## Tunnelling rate and current of a junction in an electromagnetic environment

### Model and conventions

Two normal-metal lines on a chip are separated by a thin oxide and biased through a linear circuit. An electron that tunnels can give energy to this circuit or take energy from it.

The elementary charge is $e>0$, and $\beta=1/kT$ with $T>0$. The bias $V$ is the potential of the right line minus that of the left line, so a transfer from left to right releases the energy $eV$. The current $I$ is $e$ times the net number of electrons passing from left to right per unit time. Single-particle energies $\varepsilon$ are measured from the chemical potential of the line to which they belong. With $N$ the number of transferred electrons,

$$H=H_0+H_T,\qquad H_0=H_L+H_R-eVN+H_{\rm env},$$

$$H_T=B+B^\dagger,\qquad B=A\,e^{-i\varphi},\qquad A=\sum_{kq}T_{kq}\,c_q^\dagger c_k .$$

Here $k$ labels states on the left, $q$ labels states on the right, and both include spin. The operator $\varphi$ is the fluctuating part of the junction phase, $\dot\varphi=(e/\hbar)(U-V)$ with $U$ the junction voltage in the absence of tunnelling. It obeys $[\varphi,Q]=ie$, where $Q$ is the fluctuating junction charge. Hence $e^{i\varphi}Qe^{-i\varphi}=Q-e$: the factor $e^{-i\varphi}$ in $B$ removes one elementary charge from the junction capacitance.

The environment is a set of oscillators in thermal equilibrium,

$$H_{\rm env}=\sum_m\hbar\omega_m a_m^\dagger a_m,\qquad \varphi=\sum_m g_m(a_m+a_m^\dagger),\qquad n_m=\frac{1}{e^{\beta\hbar\omega_m}-1}.$$

Its phase correlation function is

$$J(t)=\langle[\varphi(t)-\varphi(0)]\varphi(0)\rangle=\sum_m g_m^2\left[(1+n_m)(e^{-i\omega_mt}-1)+n_m(e^{i\omega_mt}-1)\right].$$

The tunnel resistance $R_T$ is defined by

$$\sum_{kq}|T_{kq}|^2\,\delta(\varepsilon_k-\varepsilon)\,\delta(\varepsilon_q-\varepsilon')=\frac{\hbar}{2\pi e^2R_T},$$

with the right-hand side taken as independent of $\varepsilon$ and $\varepsilon'$.

The result to be derived is

$$\Gamma(V)=\frac{1}{e^2R_T}\int_{-\infty}^{\infty}dE\,\frac{E}{1-e^{-\beta E}}\,P(eV-E),$$

$$P(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dt\,e^{J(t)+iEt/\hbar},\qquad I=e\,[\Gamma(V)-\Gamma(-V)],$$

where $\Gamma(V)$ is the rate of transfers from left to right.

### Route 1: golden rule in energy eigenstates

**The rate.** Let $|R\rangle$ be an environment eigenstate with energy $E_R$ and thermal probability $p_R$. An electron goes from $k$ to $q$ while the environment goes from $R$ to $R'$. Fermi's golden rule, with $f$ the Fermi function, gives

$$\Gamma=\frac{2\pi}{\hbar}\sum_{kq}|T_{kq}|^2f(\varepsilon_k)[1-f(\varepsilon_q)]\sum_{RR'}p_R\,|\langle R'|e^{-i\varphi}|R\rangle|^2\,\delta(\varepsilon_k+eV+E_R-\varepsilon_q-E_{R'}).$$

Define the probability density for the environment to receive the energy $E$:

$$P(E)=\sum_{RR'}p_R\,|\langle R'|e^{-i\varphi}|R\rangle|^2\,\delta(E-E_{R'}+E_R).$$

The electronic energy change is $x=\varepsilon_q-\varepsilon_k$, and the delta function leaves $eV-x$ for the environment. The definition of $R_T$ then turns the rate into

$$\Gamma(V)=\frac{1}{e^2R_T}\int dx\,F(x)\,P(eV-x),\qquad F(x)=\int d\varepsilon\,f(\varepsilon)[1-f(\varepsilon+x)].$$

**The electronic factor.** From $1-f(\varepsilon)=e^{\beta\varepsilon}f(\varepsilon)$ it follows that

$$f(\varepsilon+x)[1-f(\varepsilon)]=e^{-\beta x}f(\varepsilon)[1-f(\varepsilon+x)].$$

Subtracting this product from $f(\varepsilon)[1-f(\varepsilon+x)]$ leaves $f(\varepsilon)-f(\varepsilon+x)$, so

$$f(\varepsilon)[1-f(\varepsilon+x)]=\frac{f(\varepsilon)-f(\varepsilon+x)}{1-e^{-\beta x}}.$$

The integral of $f(\varepsilon)-f(\varepsilon+x)$ over $\varepsilon$ is $x$. Therefore $F(x)=x/(1-e^{-\beta x})$.

**The environmental factor.** Write the delta function in $P(E)$ as a time integral and absorb the energy phases into Heisenberg operators:

$$P(E)=\frac{1}{2\pi\hbar}\int dt\,e^{iEt/\hbar}\,\langle e^{i\varphi(t)}e^{-i\varphi(0)}\rangle .$$

The commutator $[\varphi(t),\varphi(0)]$ is a number, so the Baker-Campbell-Hausdorff formula gives

$$e^{i\varphi(t)}e^{-i\varphi(0)}=e^{i[\varphi(t)-\varphi(0)]}\,e^{[\varphi(t),\varphi(0)]/2}.$$

For a linear combination $X$ of oscillator operators in a thermal state, Bloch's theorem states $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. With $X=\varphi(t)-\varphi(0)$ and $\langle\varphi(t)^2\rangle=\langle\varphi(0)^2\rangle$, the total exponent is

$$-\langle\varphi(0)^2\rangle+\tfrac12\langle\varphi(t)\varphi(0)+\varphi(0)\varphi(t)\rangle+\tfrac12\langle\varphi(t)\varphi(0)-\varphi(0)\varphi(t)\rangle=J(t).$$

This is the stated $P(E)$.

**The current.** A transfer from right to left is driven by $B^\dagger$. It costs $eV$ instead of releasing it, and it contains $e^{i\varphi}$ instead of $e^{-i\varphi}$. The thermal state is unchanged under $\varphi\to-\varphi$, so $P(E)$ is the same and the backward rate is $\Gamma(-V)$. The difference of the two rates gives $I=e[\Gamma(V)-\Gamma(-V)]$.

### Route 2: response of the current in the time domain

This route computes the mean current directly. It uses neither the golden rule nor the sum over environment eigenstates.

**Linear response.** Since $[N,B]=B$, the current operator is

$$\hat I=e\dot N=\frac{ie}{\hbar}[H_T,N]=\frac{ie}{\hbar}(B^\dagger-B).$$

Let $H_T$ be switched on adiabatically in the distant past. To first order in the response to $H_T$, with operators evolving under $H_0$,

$$I=-\frac{i}{\hbar}\int_{-\infty}^{t}dt'\,\langle[\hat I(t),H_T(t')]\rangle_0 .$$

Averages of $BB$ and $B^\dagger B^\dagger$ vanish because the unperturbed normal lines have definite electron numbers. The remaining terms, with $\tau=t-t'$, are

$$I=\frac{e}{\hbar^2}\int_0^\infty d\tau\left\{\langle[B^\dagger(\tau),B(0)]\rangle-\langle[B(\tau),B^\dagger(0)]\rangle\right\}.$$

Stationarity gives $\langle B^\dagger(0)B(\tau)\rangle=\langle B^\dagger(-\tau)B(0)\rangle$, and likewise with $B$ and $B^\dagger$ exchanged. The four terms combine into integrals over the whole time axis:

$$I=e(\Gamma_+-\Gamma_-),\qquad \Gamma_+=\frac{1}{\hbar^2}\int_{-\infty}^{\infty}dt\,\langle B^\dagger(t)B(0)\rangle,\qquad \Gamma_-=\frac{1}{\hbar^2}\int_{-\infty}^{\infty}dt\,\langle B(t)B^\dagger(0)\rangle .$$

The term $-eVN$ in $H_0$ gives $B(t)=e^{-ieVt/\hbar}A(t)e^{-i\varphi(t)}$. Electrons and environment are uncorrelated under $H_0$, so

$$\Gamma_+=\frac{1}{2\pi\hbar e^2R_T}\int dt\,e^{ieVt/\hbar}\,\alpha(t)\,C(t),\qquad C(t)=\langle e^{i\varphi(t)}e^{-i\varphi(0)}\rangle,$$

$$\alpha(t)=\int d\varepsilon\,f(\varepsilon)e^{i\varepsilon t/\hbar}\int d\varepsilon'\,[1-f(\varepsilon')]e^{-i\varepsilon't/\hbar}.$$

**The electronic kernel.** Convergence at large energies is secured by $t\to t-i0$. Put $s=(t-i0)/\hbar$ and $G(s)=\int d\varepsilon\,f(\varepsilon)e^{i\varepsilon s}$. Shifting $\varepsilon$ by $2\pi ikT$ leaves $f$ unchanged and multiplies the exponential by $e^{-2\pi kTs}$. The pole of $f$ between the two lines lies at $i\pi kT$ and has residue $-kT$. The residue theorem gives

$$(1-e^{-2\pi kTs})\,G(s)=-2\pi ikT\,e^{-\pi kTs},\qquad G(s)=\frac{\pi kT}{i\sinh(\pi kTs)}.$$

The substitution $\varepsilon'\to-\varepsilon'$ shows that the second integral in $\alpha$ is also $G(s)$. Hence

$$\alpha(t)=-\frac{(\pi kT)^2}{\sinh^2[\pi kT(t-i0)/\hbar]} .$$

Its Fourier transform is $K(x)=(2\pi\hbar)^{-1}\int dt\,\alpha(t)e^{ixt/\hbar}$. Shifting $t$ by $i\hbar\beta$ leaves $\alpha$ unchanged and multiplies the exponential by $e^{-\beta x}$. The double pole at $t=i0$ is enclosed. There $\alpha\simeq-\hbar^2/(t-i0)^2$, and the residue of the integrand is $-i\hbar x$. Thus

$$(1-e^{-\beta x})K(x)=\frac{2\pi i}{2\pi\hbar}(-i\hbar x)=x,\qquad K(x)=\frac{x}{1-e^{-\beta x}} .$$

**The phase correlator.** Take one mode and drop its index. Let $X=e^{i\lambda\varphi(t)}e^{-i\lambda\varphi(0)}$ and $C_\lambda=\langle X\rangle$. The thermal density matrix satisfies $\rho a=e^{\beta\hbar\omega}a\rho$. Cyclic invariance of the trace then gives

$$\langle aX\rangle=(1+n)\langle[a,X]\rangle,\qquad \langle Xa\rangle=n\langle[a,X]\rangle,$$

$$\langle a^\dagger X\rangle=-n\langle[a^\dagger,X]\rangle,\qquad \langle Xa^\dagger\rangle=-(1+n)\langle[a^\dagger,X]\rangle .$$

The commutators follow from $\varphi(t)=g(ae^{-i\omega t}+a^\dagger e^{i\omega t})$:

$$[a,X]=i\lambda g(e^{i\omega t}-1)X,\qquad [a^\dagger,X]=-i\lambda g(e^{-i\omega t}-1)X .$$

Inserting them yields $\langle\varphi(t)X\rangle=-i\lambda J(t)C_\lambda$ and $\langle X\varphi(0)\rangle=i\lambda J(t)C_\lambda$. Therefore

$$\frac{\partial C_\lambda}{\partial\lambda}=i\langle\varphi(t)X\rangle-i\langle X\varphi(0)\rangle=2\lambda J(t)\,C_\lambda .$$

With $C_0=1$ the solution is $C_\lambda=e^{\lambda^2J(t)}$, so $C(t)=e^{J(t)}$ at $\lambda=1$. Different modes commute. Their correlators multiply and their contributions to $J$ add.

**Assembly.** Insert $\alpha(t)=\int dx\,K(x)e^{-ixt/\hbar}$ into $\Gamma_+$:

$$\Gamma_+=\frac{1}{e^2R_T}\int dx\,K(x)\,\frac{1}{2\pi\hbar}\int dt\,e^{J(t)+i(eV-x)t/\hbar}=\Gamma(V).$$

In $\Gamma_-$ the bias phase is reversed. The electronic kernel is again $\alpha$, and $C(t)$ is unchanged because $J$ is quadratic in $\varphi$. Hence $\Gamma_-=\Gamma(-V)$, which completes the second derivation.

### A single-mode junction evaluated both ways

Let the environment be one mode of energy $\hbar\omega_0$ formed by the junction capacitance $C_J$ and a series inductance. Its ground state has $\langle Q^2\rangle=C_J\hbar\omega_0/2$ and $\langle\varphi^2\rangle\langle Q^2\rangle=e^2/4$, so $g^2=E_c/\hbar\omega_0$ with $E_c=e^2/2C_J$. The generating function of the modified Bessel functions $I_k$ expands $e^{J(t)}$ into

$$P(E)=\sum_{k=-\infty}^{\infty}p_k\,\delta(E-k\hbar\omega_0),\qquad p_k=e^{-g^2\coth(b/2)}\,I_k\!\left(\frac{g^2}{\sinh(b/2)}\right)e^{kb/2},\qquad b=\beta\hbar\omega_0 .$$

The current becomes a sum over the number $k$ of quanta given to the mode:

$$I=\frac{1}{eR_T}\sum_kp_k\left[K(eV-k\hbar\omega_0)-K(-eV-k\hbar\omega_0)\right].$$

The time-domain form gives the same current as an integral. Setting $e^{J}=1$ gives $P(E)=\delta(E)$ and $I=V/R_T$, since $K(x)-K(-x)=x$. In the remainder, the even kernel and the odd bias factor select the odd part of $e^J-1$, which is $i\,{\rm Im}\,e^{J}$. With $u=\pi kTt/\hbar$,

$$I=\frac{V}{R_T}+\frac{2kT}{eR_T}\int_0^\infty du\,\frac{{\rm Im}\,e^{J(t)}\,\sin(eVt/\hbar)}{\sinh^2u} .$$

Take $T=$ 1 K and $V=$ 0.0005 V, with assumed model parameters $\hbar\omega_0=$ 0.3 meV, $E_c=$ 0.15 meV and $R_T=$ 100000 Ω. Then $g^2=$ 0.500, and the weights are as follows.

| Quanta given to the mode, $k$ | Probability $p_k$ |
|---|---|
| $-1$ | 0.00936 |
| $0$ | 0.592 |
| $1$ | 0.304 |
| $2$ | 0.0784 |

The sum over quanta gives $I=$ 3.747 × 10⁻⁹ A, and the time integral gives 3.747 × 10⁻⁹ A. Without the environment the current would be $V/R_T=$ 5.00 × 10⁻⁹ A, so the mode reduces the current at this bias.

The current stays below $V/R_T$ at every bias shown, and at the lower temperature the ratio $IR_T/V$ is nearly flat until $eV$ comes close to $\hbar\omega_0$, above which an electron can give a quantum to the mode and the ratio rises. At the higher temperature this onset is smeared out. The curves show $IR_T/V$ against the bias for $T=$ 1 K and for one fifth of that temperature, with $\hbar\omega_0=$ 0.3 meV and $E_c=$ 0.15 meV held fixed.

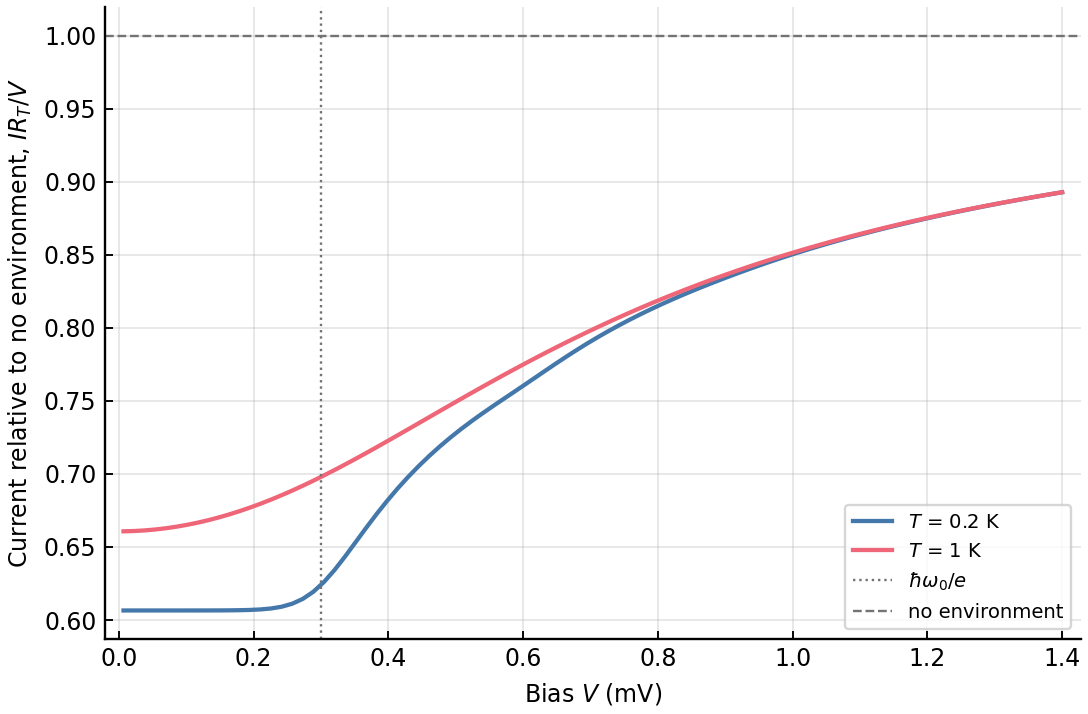

### What each route assumes

**Both routes** use these premises:

- The rates are of second order in the tunnelling amplitudes.
- The lines are normal metals with Fermi distributions at temperature $T$.
- The tunnelling strength is independent of energy.
- The environment is harmonic, and it is in thermal equilibrium and uncorrelated with the electrons before each event.

**Route 1** assumes in addition that a transfer is a transition between energy eigenstates, with a rate defined in the long-time limit. Forward and backward events are added as probabilities. The harmonic form enters after $P(E)$ has been defined as a spectral sum. The convolution for $\Gamma(V)$ therefore also holds for an anharmonic environment whose initial state is diagonal in energy. The form $e^{J(t)}$ and the equality of forward and backward $P(E)$ use the harmonic thermal state.

**Route 2** assumes adiabatic switching and stationary correlators, and it yields the mean current without first postulating rates. Its time integrals converge at long times for $T>0$, even with an undamped mode: $\alpha(t)$ decays exponentially and $|e^{J(t)}|\le1$. The thermal state enters through the exchange relation between $\rho$ and $a$, which replaces Bloch's theorem.